\section*{Gallium uptake with leaking methyl passivation: limits and scaling}

\subsection*{Premises and solution}

I consider one pulse of trimethylgallium, of length $t$, on As-rich GaAs(001). I model the surface as a set of equivalent, independent sites, one for each Ga atom of a complete layer. The uptake $N$, in layers, is the mean number of Ga atoms deposited per site, and $\theta$ is the fraction of sites that carry a methyl group. My results hold under four premises.
\begin{enumerate}
\item Ga deposits at rate $a>0$ on a methyl-free site, whether or not that site already holds Ga. A methyl blocks its site completely.
\item Each deposition leaves one blocking methyl; the other two leave at once.
\item A methyl desorbs at the first-order rate $d\ge0$ and does not return. Ga stays on the surface.
\item The rates are constant during the pulse, and $\theta(0)=N(0)=0$.
\end{enumerate}
With a dot for the time derivative, the balances are
\begin{equation}
\dot\theta=a(1-\theta)-d\,\theta,\qquad \dot N=a(1-\theta).
\label{eq:rates}
\end{equation}
The first is linear, with relaxation rate $k=a+d$, and gives
\begin{equation}
\theta=\frac{a}{k}\left(1-e^{-kt}\right),\qquad
\dot N=\frac{ad}{k}+\frac{a^2}{k}\,e^{-kt}.
\label{eq:theta}
\end{equation}
Integrating once more, I obtain
\begin{equation}
N=\frac{ad}{a+d}\,t+\left(\frac{a}{a+d}\right)^2\left[1-e^{-(a+d)t}\right].
\label{eq:N}
\end{equation}
I call the first term the leak, with rate $r=ad/k$, and the second the burst, with amplitude $B=(a/k)^2$. For $d=0$ the uptake is $1-e^{-at}$ and saturates at one layer. For $d>0$ it exceeds $rt$ and grows without bound. Saturation therefore occurs if and only if $d=0$.

\subsection*{Dimensionless groups and sensitivities}

The three quantities $a$, $d$ and $t$ involve one dimension, time, so $N$ depends on two independent groups. I take the dose $x$ and the number $y$ of methyl lifetimes in the pulse, and I also use two combinations of them:
\begin{equation}
x=at,\qquad y=dt,\qquad \epsilon=\frac{d}{a}=\frac{y}{x},\qquad u=kt=x+y .
\end{equation}
In these variables
\begin{equation}
N=\frac{xy}{x+y}+\frac{x^2\left(1-e^{-x-y}\right)}{(x+y)^2}
=\frac{\epsilon u+1-e^{-u}}{(1+\epsilon)^2}.
\label{eq:scaled}
\end{equation}
Multiplying both rates by one factor and dividing $t$ by it leaves $N$ unchanged. For the sensitivities $D_t=t\,\partial_tN$, $D_a=a\,\partial_aN$ and $D_d=d\,\partial_dN$ this invariance means $D_t=D_a+D_d$. Differentiation of Eq.~\eqref{eq:scaled} gives
\begin{equation}
\begin{aligned}
D_t&=\frac{u\,(\epsilon+e^{-u})}{(1+\epsilon)^2},\qquad
D_d=\frac{\epsilon\,g(u)}{(1+\epsilon)^3},\\
D_a&=\frac{\epsilon^2u+ue^{-u}+2\epsilon\,(1-e^{-u})}{(1+\epsilon)^3},
\end{aligned}
\label{eq:sens}
\end{equation}
where
\begin{equation}
g(u)=u-2+(u+2)e^{-u}.
\end{equation}
Since $g(0)=0$ and $g'(u)=1-(1+u)e^{-u}>0$ for $u>0$, the function $g$ is positive there. For $d>0$ all three sensitivities are thus positive: the uptake rises with the pulse length and with each rate.

\subsection*{Short and long pulses}

For $u\ll1$ I expand the exponential in Eq.~\eqref{eq:N}:
\begin{equation}
N=at-\frac{a^2t^2}{2}+\frac{a^2(a+d)\,t^3}{6}+O(x^2u^2).
\label{eq:short}
\end{equation}
The leading correction to free deposition is blocking, and it does not contain $d$. Desorption first appears in the term $a^2d\,t^3/6$, because it takes three ordered events on one site to add an atom through the leak: deposition, desorption and a second deposition.

For $u\gg1$ the uptake approaches a straight line from below,
\begin{equation}
N=rt+B-Be^{-u},\qquad \frac1r=\frac1a+\frac1d \quad (d>0).
\label{eq:long}
\end{equation}
The time per added layer is the mean wait for a deposition plus the mean wait for a desorption, so the slower step controls $r$. The slope and intercept of this line determine both rates, since $\sqrt B=a/k$ gives $d=r/\sqrt B$ and $a=r/(1-\sqrt B)$.

I find three crossover times. The initial tangent $at$ meets the line $rt+B$ at $t_A$. For $\epsilon<1$, the two contributions to $\dot N$ in Eq.~\eqref{eq:theta} are equal at $t_B$. The accumulated leak $rt$ equals $B$ at $t_C$. These conditions give
\begin{equation}
t_A=\frac1k,\qquad t_B=\frac{\ln(1/\epsilon)}{k},\qquad t_C=\frac{1}{\epsilon k}.
\label{eq:times}
\end{equation}
For $\epsilon<1/e$ they fall in the order $t_A<t_B<t_C$. The ratio $t_C/t_A$ is $1/\epsilon$, so a stage in which the burst is complete and the leak is still small requires $\epsilon\ll1$.

\subsection*{Slow and fast desorption}

Here I hold the dose $x$ fixed. The derivative $\partial_\epsilon N=D_d/\epsilon$ tends to $g(x)$ as $\epsilon\to0$, so
\begin{equation}
N=1-e^{-x}+\epsilon\,g(x)+O(\epsilon^2).
\label{eq:smalld}
\end{equation}
At small dose $g\simeq x^3/6$, which reproduces the desorption term of Eq.~\eqref{eq:short}. At large dose $g\simeq x-2$ and $N\simeq1+y-2\epsilon$. The correction is then small provided that $y\ll1$; a small $\epsilon$ does not suffice. Accordingly the limits do not commute. Taking $d\to0$ first and $t\to\infty$ afterwards gives one layer, whereas the opposite order diverges.

For $\epsilon\to\infty$ the exponential in Eq.~\eqref{eq:scaled} falls faster than any power of $1/\epsilon$. Expanding the rational factors, I get
\begin{equation}
N=x-\frac{x}{\epsilon}+\frac{x+1}{\epsilon^2}+O(\epsilon^{-3}).
\label{eq:larged}
\end{equation}
The uptake now follows the dose. Its leading relative deficit, $1/\epsilon$, is the leading term of the steady blocked fraction $a/k=1/(1+\epsilon)$.

\subsection*{Weak and strong supply}

Here I hold $y$ fixed and vary $a$. Expansion in $x$ gives
\begin{equation}
N=x-x^2f(y)+O(x^3),\qquad f(y)=\frac{y-1+e^{-y}}{y^2}.
\label{eq:smalla}
\end{equation}
For small $y$, $f\to1/2$, as in Eq.~\eqref{eq:short}. For large $y$, $f\simeq1/y$, as in Eq.~\eqref{eq:larged}. These two forms cross at $y=2$, where the methyl lifetime takes over from the pulse length in limiting how long a site stays blocked.

For $x\gg1$ and $x\gg y$ I expand in $1/x$. The leak contributes $y-y^2/x$ and the burst $1-2y/x$, so
\begin{equation}
N=1+y-\frac{y\,(y+2)}{x}+O(x^{-2}).
\label{eq:largea}
\end{equation}
At fixed pulse length the uptake does level off with increasing supply, but at $1+dt$ layers. Each site is filled once at the start and refilled after each desorption. An uptake that has become independent of the supply therefore does not imply one layer per pulse. The approach to this level goes as $1/x$ for $y>0$, and as $e^{-x}$ for $y=0$.

\subsection*{The map of regimes}

Subtracting the two balances in Eq.~\eqref{eq:rates} and integrating gives
\begin{equation}
N=\theta+d\int_0^t\theta(t')\,\mathrm{d}t' .
\end{equation}
With $0\le\theta\le1$, this yields $\theta\le N\le1+y$. From $\theta\le N$ follows $\dot N\ge a(1-N)$, and hence $N\ge1-e^{-x}$. Adding the bounds $N\le x$, from $\dot N\le a$, and $N\ge rt$, I have
\begin{equation}
\max\left(1-e^{-x},\ \frac{xy}{x+y}\right)\le N\le\min\,(x,\ 1+y).
\label{eq:bounds}
\end{equation}
The ratio of the upper to the lower bound tends to one in three regions.
\begin{itemize}
\item For $x\ll1$ or $x\ll y$, growth is limited by supply and $N\simeq x$.
\item For $x\gg1$ and $y\ll1$, growth is self-limited and $N\simeq1$.
\item For $x\gg y\gg1$, growth is limited by desorption and $N\simeq y$.
\end{itemize}
Equating neighbouring forms locates the boundaries: $x=1$ for $y<1$, $y=1$ for $x>1$, and $x=y$ for $y>1$. They meet at $x=y=1$. A pulse in progress moves along the ray $y=\epsilon x$. For $0<\epsilon<1$ it crosses all three regions if it lasts beyond $y=1$, that is, longer than $1/d$. For $\epsilon>1$ it stays in the first.

\subsection*{The pulse for one layer and its tolerance}

For $d>0$ the uptake rises monotonically from zero without bound, so each target $N_*>0$ is reached once. By Eq.~\eqref{eq:scaled} this happens when $u-c=e^{-u}/\epsilon$, with $c$ defined below. Multiplying by $e^{u-c}$ gives
\begin{equation}
u_*=c+W\!\left(\frac{e^{-c}}{\epsilon}\right),\qquad
c=\frac{N_*(1+\epsilon)^2-1}{\epsilon},
\label{eq:inverse}
\end{equation}
where $W$ is the principal branch of the Lambert function, $We^W$ being equal to its argument. The pulse length is $u_*/k$.

For one layer $c=2+\epsilon$, and I call the pulse length $t_1$. With $L=\ln(1/\epsilon)$, the value $w$ of the Lambert function obeys $w+\ln w=L-2-\epsilon$, so $kt_1=L-\ln w$. For small $\epsilon$, $w=L+O(\ln L)$. For large $\epsilon$, $w<e^{-2-\epsilon}/\epsilon$ is exponentially small. The two limits are
\begin{equation}
at_1=
\begin{cases}
L-\ln L+O(L^{-1}\ln L), & \epsilon\to0,\\
1+1/\epsilon+O(\epsilon^{-2}), & \epsilon\to\infty .
\end{cases}
\end{equation}
One layer can thus be deposited at any $\epsilon>0$ by timing the pulse. To measure how precise the timing must be, I define $t_\pm$ as the times at which $N=1\pm\delta$, for a tolerance $0<\delta<1$. Both follow from Eq.~\eqref{eq:inverse}.

I now let $\epsilon\to0$ at fixed $\delta$ and write $\ell=\ln(1/\delta)$. At the lower edge, Eq.~\eqref{eq:smalld} gives $e^{-x}=\delta+\epsilon g(\ell)$ to first order. At the upper edge, $c=\delta/\epsilon+(1+\delta)(2+\epsilon)$ is large and the Lambert term is exponentially small. Hence
\begin{equation}
at_-=\ell-\frac{\epsilon\,g(\ell)}{\delta}+O(\epsilon^2),\qquad
at_+=\frac{\delta}{\epsilon}+2+\delta+O(\epsilon).
\label{eq:edges}
\end{equation}
To leading order the supply opens the window, at $\ell/a$, and desorption closes it, at $\delta/d$. Its relative width scales as
\begin{equation}
\frac{t_+}{t_-}\simeq\frac{\epsilon_w}{\epsilon},\qquad
\epsilon_w=\frac{\delta}{\ln(1/\delta)} .
\label{eq:window}
\end{equation}
In the opposite limit, $\epsilon\to\infty$, the uptake is $x$ and the ratio tends to $(1+\delta)/(1-\delta)$. I take $\epsilon_w$ as the crossover between wide and narrow windows. Since $\epsilon_w\to0$ with $\delta$, a wide window at tight tolerance demands more than $\epsilon\ll1$.

\subsection*{Numbers for a model of the GaAs surface}

I take an ideal precursor gas at the surface temperature $T$, with pressure $p$ and molecular mass $m$. The Hertz--Knudsen flux and an Arrhenius law for desorption give
\begin{equation}
a=\frac{s\,p}{n_s\sqrt{2\pi mk_BT}},\qquad d=\nu\,e^{-E/k_BT}.
\label{eq:ad}
\end{equation}
The conditions are $T=720\,\mathrm{K}$, $p=0.2\,\mathrm{Pa}$ and $m=114.8\,\mathrm{amu}$, with a tolerance $\delta=0.05$. I assume a site density $n_s=6 \times 10^{14}\,\mathrm{cm^{-2}}$, a reaction probability $s=0.1$ on a free site, a prefactor $\nu=1 \times 10^{13}\,\mathrm{s^{-1}}$ and a desorption energy $E=2.0\,\mathrm{eV}$, all independent of temperature. The numbers that follow belong to this model.

The rates are $a=30.5\,\mathrm{s^{-1}}$ and $d=0.100\,\mathrm{s^{-1}}$, so $\epsilon=0.00328$. The burst amounts to $0.993$ layers and the leak to $0.0998$ layers per second. The crossovers of Eq.~\eqref{eq:times} lie at $t_A=0.0326\,\mathrm{s}$, $t_B=0.187\,\mathrm{s}$ and $t_C=9.95\,\mathrm{s}$.

One layer is complete at $t_1=0.154\,\mathrm{s}$. The window from Eq.~\eqref{eq:inverse} runs from $0.0956\,\mathrm{s}$ to $0.566\,\mathrm{s}$, and the expansions \eqref{eq:edges} give $0.0954\,\mathrm{s}$ and $0.566\,\mathrm{s}$. At $t_1$ the sensitivities are $D_t=0.0572$, $D_a=0.0481$ and $D_d=0.00903$. At fixed pressure and pulse length, Eq.~\eqref{eq:ad} and the chain rule give
\begin{equation}
\frac{\partial N}{\partial T}=\frac{E}{k_BT^2}\,D_d-\frac{D_a}{2T},
\end{equation}
which is $3.71 \times 10^{-4}$ layers per kelvin at $t_1$.

A pulse of $t_p=1\,\mathrm{s}$ lies beyond the window. It deposits $1.093$ layers by Eq.~\eqref{eq:N} and $1.093$ by Eq.~\eqref{eq:largea}, against a limit of $1.100$ at infinite pressure. Doubling the pressure raises the uptake to $1.097$ layers, whereas doubling the pulse length raises it to $1.193$. These two pulses have the same dose and differ in $y$.

At fixed pressure $\epsilon\propto\sqrt T\,e^{-E/k_BT}$ increases with temperature. Equations~\eqref{eq:N} and \eqref{eq:inverse} give the following values.
\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $\epsilon$ & $t_-$ (s) & $t_+$ (s) & $t_+/t_-$ & $N(t_p)$\\
\hline
$680$ & $4.78 \times 10^{-4}$ & $0.0949$ & $3.39$ & $35.7$ & $1.014$\\
$720$ & $0.00328$ & $0.0956$ & $0.566$ & $5.92$ & $1.093$\\
$760$ & $0.0184$ & $0.0903$ & $0.170$ & $1.89$ & $1.501$\\
$800$ & $0.0868$ & $0.0770$ & $0.102$ & $1.33$ & $3.161$\\
\hline
\end{tabular}
\end{center}
Over this range the window narrows mainly through the fall of its upper edge. The crossover $\epsilon_w=0.0167$ is reached at $758\,\mathrm{K}$, where Eq.~\eqref{eq:inverse} gives $t_+/t_-=1.96$. The self-limited region drops out of the path of the pulse at $\epsilon=1$, which is reached at $872\,\mathrm{K}$.

The plateau at one layer, broad at $680\,\mathrm{K}$, shrinks to a shoulder at $800\,\mathrm{K}$ when I plot the uptake of Eq.~\eqref{eq:N} against the pulse length for the four temperatures of the table at $p=0.2\,\mathrm{Pa}$. The curves nearly coincide in the supply-limited rise $N\simeq at$, because $a$ varies only as $T^{-1/2}$. They separate once the burst is complete, since the leak, whose rate is close to the activated rate $d$, lifts the uptake above one layer sooner on a hotter surface.

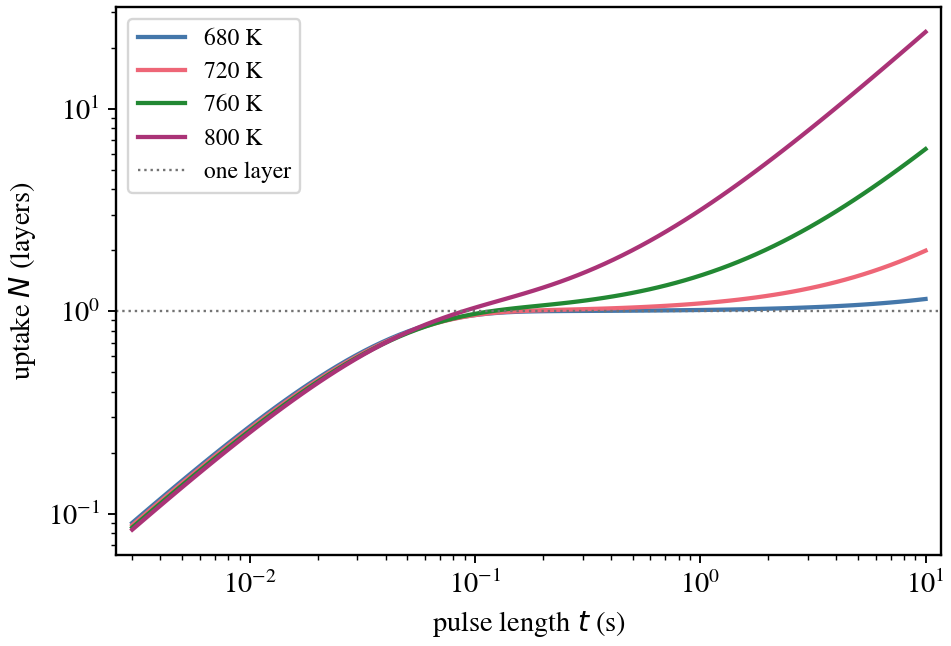

Finally, the invariance of Eq.~\eqref{eq:scaled} lets me carry the whole uptake curve from $T$ to another temperature $T'$. Keeping $x$ and $y$ unchanged requires
\begin{equation}
\frac{p'}{p}=\frac{d'}{d}\sqrt{\frac{T'}{T}},\qquad \frac{t'}{t}=\frac{d}{d'} .
\end{equation}
In going from $720\,\mathrm{K}$ to $760\,\mathrm{K}$, the model keeps its uptake and its ratio $t_+/t_-$ if I raise the pressure by a factor of $5.60$ and shorten the pulse by a factor of $5.46$.